# Does diffusion matter under a long transfer gate?

Dear colleague,

The drift formula for the transit of an electron under your transfer gate assumes that the electron moves with velocity $\mu E$ at every point and that thermal motion leaves the transit time unchanged. I drop that assumption here. Diffusion shortens the mean transit time. For a model gate of length 800 nm with an end-to-end drop of 0.4 V, the first correction is 1.3 percent of the drift time, and the full change is 4.2 percent.

## The drift result and its premises

Let $x$ run along the channel from the photodiode end, $x=-L/2$, to the collecting end, $x=L/2$. The channel potential $p$ obeys

$$p''=\frac{p-p_g}{s^2},\qquad p(\mp L/2)=p_g\mp\frac V2 ,$$

where $p_g$ is the potential set by the gate and $s$ is the decay length of the fringing field. Electrons drift towards higher $p$, so I write $E=p'$ for the magnitude of the field. With $a=L/2s$ the solution is

$$p-p_g=\frac V2\,\frac{\sinh(x/s)}{\sinh a},\qquad E(x)=\frac{V}{2s}\,\frac{\cosh(x/s)}{\sinh a}.$$

The field is smallest at the centre, where $E_{\min}=V/(2s\sinh a)$.

I take a constant mobility $\mu$, and so few electrons that they neither interact nor alter $p$. The drift time is then

$$\tau_d=\int_{-L/2}^{L/2}\frac{dx}{\mu E}
=\frac{2s^2\sinh a}{\mu V}\int_{-a}^{a}\frac{du}{\cosh u}
=\frac{8s^2}{\mu V}\,\sinh\frac{L}{2s}\,\arctan\!\Big[\tanh\frac{L}{4s}\Big].$$

It is convenient to write $g=2\arctan[\tanh(a/2)]$, so that the last integral is $2g$ and $\tau_d=4s^2g\sinh a/(\mu V)$.

## Where the assumption enters

Feed electrons steadily into the channel at $x=-L/2$ at a rate $F$, and remove them at $x=L/2$. In the steady state the number $N$ under the gate equals the rate times the mean time spent there (Little's law), so $\tau=N/F$.

If the flux is pure drift, $F=\mu E n$, where $n$ is the number of electrons per unit length. Then $n=F/(\mu E)$, and $N/F$ is the integral for $\tau_d$. The assumption therefore enters as a missing term in the flux. With diffusion the flux is

$$F=\mu E\,n-D\,n',\qquad D=\mu U,\qquad U=\frac{k_BT}{q}.$$

The Einstein relation used here holds for a nondegenerate electron population in local thermal equilibrium at temperature $T$. Two boundary conditions complete the model: an electron that has entered cannot return to the photodiode, and the collecting end absorbs every electron that reaches it, so $n(L/2)=0$.

## The mean time with diffusion

Put $n=e^{p/U}f$. Because $\mu E=Dp'/U$, the drift term cancels against part of the diffusion term, which leaves $F=-D\,e^{p/U}f'$. Integrating back from the collecting end gives

$$n(x)=\frac FD\int_x^{L/2}e^{[p(x)-p(y)]/U}\,dy .$$

A second integration gives the number of electrons, and hence

$$\tau=\frac1D\int_{-L/2}^{L/2}dx\int_x^{L/2}dy\;e^{[p(x)-p(y)]/U}.$$

Now measure lengths in units of $s$, and use the midpoint $m=(x+y)/2s$ and the separation $d=(y-x)/s$ as variables. The area element is $dx\,dy=s^2\,dm\,dd$. Since

$$\sinh(m+d/2)-\sinh(m-d/2)=2\cosh m\,\sinh(d/2),$$

the result becomes

$$\tau=\frac{s^2}{D}\,\Theta,\qquad
\Theta=\int_{-a}^{a}dm\int_0^{2(a-|m|)}dd\;e^{-2\lambda\cosh m\,\sinh(d/2)},$$

$$\lambda=\frac{V}{2U\sinh a}=\frac{sE_{\min}}{U}.$$

The parameter $\lambda$ compares the potential drop $sE_{\min}$ with the thermal voltage. In the same units the drift time is $\Theta_d=2g/\lambda$.

## The sign of the change

The sign follows without any expansion. For $d>0$ we have $\sinh(d/2)>d/2$. Replacing $\sinh(d/2)$ by $d/2$ therefore enlarges the integrand, and extending the inner integral to infinity enlarges it further:

$$\Theta<\int_{-a}^{a}dm\int_0^\infty dd\;e^{-\lambda d\cosh m}
=\int_{-a}^{a}\frac{dm}{\lambda\cosh m}=\Theta_d .$$

Within this model, diffusion shortens the mean transit time at every positive temperature, gate length and drop. The two replacements also identify the two sources of the correction: the finite range of $d$, and the curvature of $\sinh(d/2)$.

## The first correction

Hold $a$ fixed and let $U$ become small, so that $\lambda$ becomes large. Separations $d$ of order $1/\lambda$ then dominate the integral.

Near either end let $r=a-|m|$ be the distance of the midpoint from that end. The drift integral includes separations $d>2r$ that do not fit under the gate. To leading order $\cosh m$ may be replaced there by $\cosh a$, and the two ends together contribute an excess

$$2\int_0^\infty dr\int_{2r}^\infty dd\;e^{-\lambda d\cosh a}
=\frac{1}{\lambda^2\cosh^2a}.$$

The curvature of $\sinh(d/2)$ enters one order later. Subtracting the excess and restoring units gives the first correction:

$$\boxed{\;\tau=\tau_d-\frac{4s^2U}{\mu V^2}\tanh^2\frac{L}{2s}+O(U^2)\;}$$

With the end field $E_e=(V/2s)\coth a$, the correction is $-U/(\mu E_e^2)$.

The electron density gives the same term a direct meaning. Drift alone would put a density $F/(\mu E_e)$ at the collecting end, while absorption requires zero. To leading order the density near that end is

$$n\simeq\frac{F}{\mu E_e}\left[1-e^{-E_e(L/2-x)/U}\right].$$

The missing charge is the drift density times the layer width $U/E_e$, which is $FU/(\mu E_e^2)$ electrons. Dividing by $F$ reproduces the correction.

Away from this layer, diffusion changes the density by $(U/E)\,n'$, with $n=F/(\mu E)$ at this order. Since $E$ is even in $x$, this change is odd and integrates to zero. The weak field at the centre therefore does not appear in the first correction.

## The next order, where the centre appears

The centre appears at order $U^2$. Expand $2\sinh(d/2)=d+d^3/24+\dots$ in the exponent. The cubic term changes the inner integral by

$$-\frac{\lambda\cosh m}{24}\int_0^\infty d^3e^{-\lambda d\cosh m}\,dd
=-\frac{1}{4\lambda^3\cosh^3m}.$$

Its integral over $m$ uses

$$\int_{-a}^{a}\frac{dm}{\cosh^3m}=g+\frac{\tanh a}{\cosh a}.$$

At the ends, the variation $\cosh(a-r)\simeq\cosh a-r\sinh a$ adds to the excess the amount

$$2\lambda\sinh a\int_0^\infty dr\,r\int_{2r}^\infty dd\;d\,e^{-\lambda d\cosh a}
=\frac{3\sinh a}{2\lambda^3\cosh^4a}.$$

Collecting both contributions,

$$\Theta=\frac{2g}{\lambda}-\frac{1}{\lambda^2\cosh^2a}-\frac{b}{\lambda^3}+O(\lambda^{-4}),$$

$$b=\frac14\left(g+\frac{\tanh a}{\cosh a}\right)+\frac{3\tanh a}{2\cosh^3a}.$$

In units of time the last term is $-8s^2U^2b\,\sinh^3a/(\mu V^3)$. Its ratio to the first correction is

$$\frac{2U}{V}\,b\,\sinh a\,\cosh^2a .$$

For large $a$ this ratio grows as $e^{3a}$, because $b$ tends to $\pi/8$. A small first correction therefore does not show that diffusion is unimportant under a long gate.

## Size in your low-voltage pixel

The end-to-end drop is 0.4 V. The remaining inputs are assumed parameters of a model pixel: temperature 300 K, mobility 500 cm²/(V s), decay length $s$ = 200 nm, and a gate length of 800 nm. The thermal voltage is then 25.9 mV, the minimum field is 2760 V/cm, and $\lambda$ = 2.13.

| Quantity for the 800 nm gate | Time (ps) | Share of drift time (%) |
|---|---:|---:|
| Drift time $\tau_d$ | 37.8 | 100 |
| First correction, order $U$ | −0.481 | −1.27 |
| Next correction, order $U^2$ | −1.33 | −3.52 |
| Mean time $\tau$ from the double integral | 36.2 | 95.8 |

The second-order term is larger than the first-order term at this drop. For the same gate the two would be equal at a drop of 1.11 V. Since their ratio varies as $1/V$, the first-order term is the larger of the two above that drop.

The full reduction, 4.18 percent, lies between the first correction alone and the sum of both terms. The percentages do not depend on the assumed mobility, because $\tau$ and $\tau_d$ both vary as $1/\mu$. They depend on the lengths through $L/s$ alone.

This has a direct consequence for an extracted mobility. If you insert a mean transit time into the drift formula, you obtain the apparent mobility

$$\mu_{\rm app}=\mu\,\frac{\tau_d}{\tau}.$$

For the model gate, $\mu_{\rm app}$ exceeds $\mu$ by 4.36 percent.

## What happens when the gate is longer

Keep the drop and the other parameters, and add two assumed gate lengths. The column "two terms" is $\tau_d$ with the corrections of order $U$ and $U^2$. The column "full" is the double integral.

| $L$ (nm) | $\lambda$ | $\tau_d$ (ps) | Two terms (ps) | Full (ps) | Reduction from $\tau_d$ (%) |
|---:|---:|---:|---:|---:|---:|
| 800 | 2.13 | 37.8 | 36.0 | 36.2 | 4.18 |
| 1200 | 0.772 | 118 | 90.9 | 105 | 10.6 |
| 1600 | 0.283 | 335 | −199 | 247 | 26.2 |

The reduction grows down the table. For the longest gate the two-term expression is negative, so it cannot represent a transit time. There $\lambda$ is below one and the large-$\lambda$ expansion has lost its premise. The double integral does not need that premise.

Two upper bounds replace the expansion for long gates. The first follows because the exponential in $\Theta$ does not exceed one, while the integration region has area $2a^2$:

$$\tau<\frac{2a^2s^2}{D}=\frac{L^2}{2D}.$$

The right-hand side is the mean time for diffusion without a field under the same boundary conditions. It grows as $L^2$, whereas $\tau_d$ grows as $e^{L/2s}$ for a long gate at fixed $V$. In the model pixel the two are equal at $L$ = 2320 nm. Their ratio $\tau_d/(L^2/2D)$ is proportional to $g\sinh a/a^2$. For $a\ge2$ this increases with $a$, since $g$ increases and the logarithmic derivative of $\sinh a/a^2$ is $\coth a-2/a>0$. Beyond that length the drift formula therefore exceeds an upper bound on the mean time.

The second bound keeps the field. Extend the region of integration in $\Theta$ to all $m$ and all $d>0$, holding $\lambda$ at its value for the actual gate. The integral over $m$ gives a modified Bessel function, and with $t=d/2$ Nicholson's integral gives

$$\Theta<4\int_0^\infty K_0(2\lambda\sinh t)\,dt
=\frac{\pi^2}{2}\left[J_0^2(\lambda)+Y_0^2(\lambda)\right].$$

For the 1600 nm gate this bound is 256 ps, against 247 ps from the double integral and 335 ps from drift alone. The bound lies below the drift time, so it already shows that diffusion matters there.

The drift time climbs past both upper bounds as the gate is lengthened, first past the one that keeps the field and later past $L^2/2D$. The plot shows these three times against $L$, with the double integral as points for the three model gates, at a fixed drop of 0.4 V, $T$ = 300 K, $\mu$ = 500 cm²/(V s) and $s$ = 200 nm.

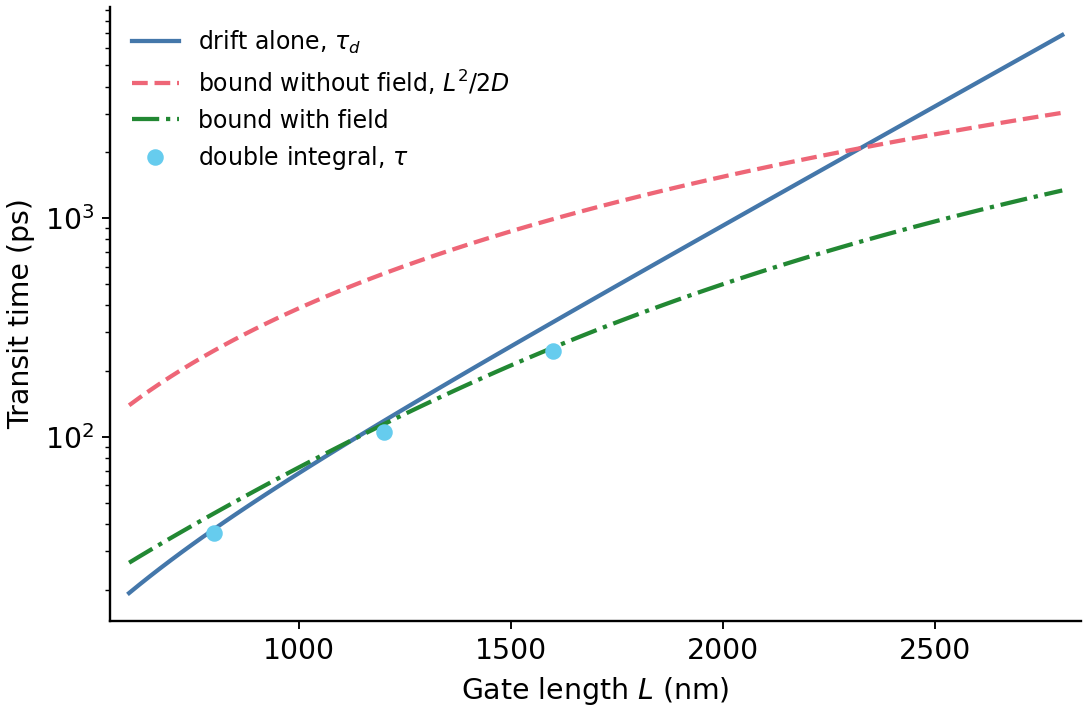

For your 0.4 V drop, then, the first correction to the mean transit time is $-(4s^2U/\mu V^2)\tanh^2(L/2s)$, which is −0.481 ps for the 800 nm model gate. The total change is −1.58 ps, and the double integral for $\tau$ supplies it for any other ratio $L/s$.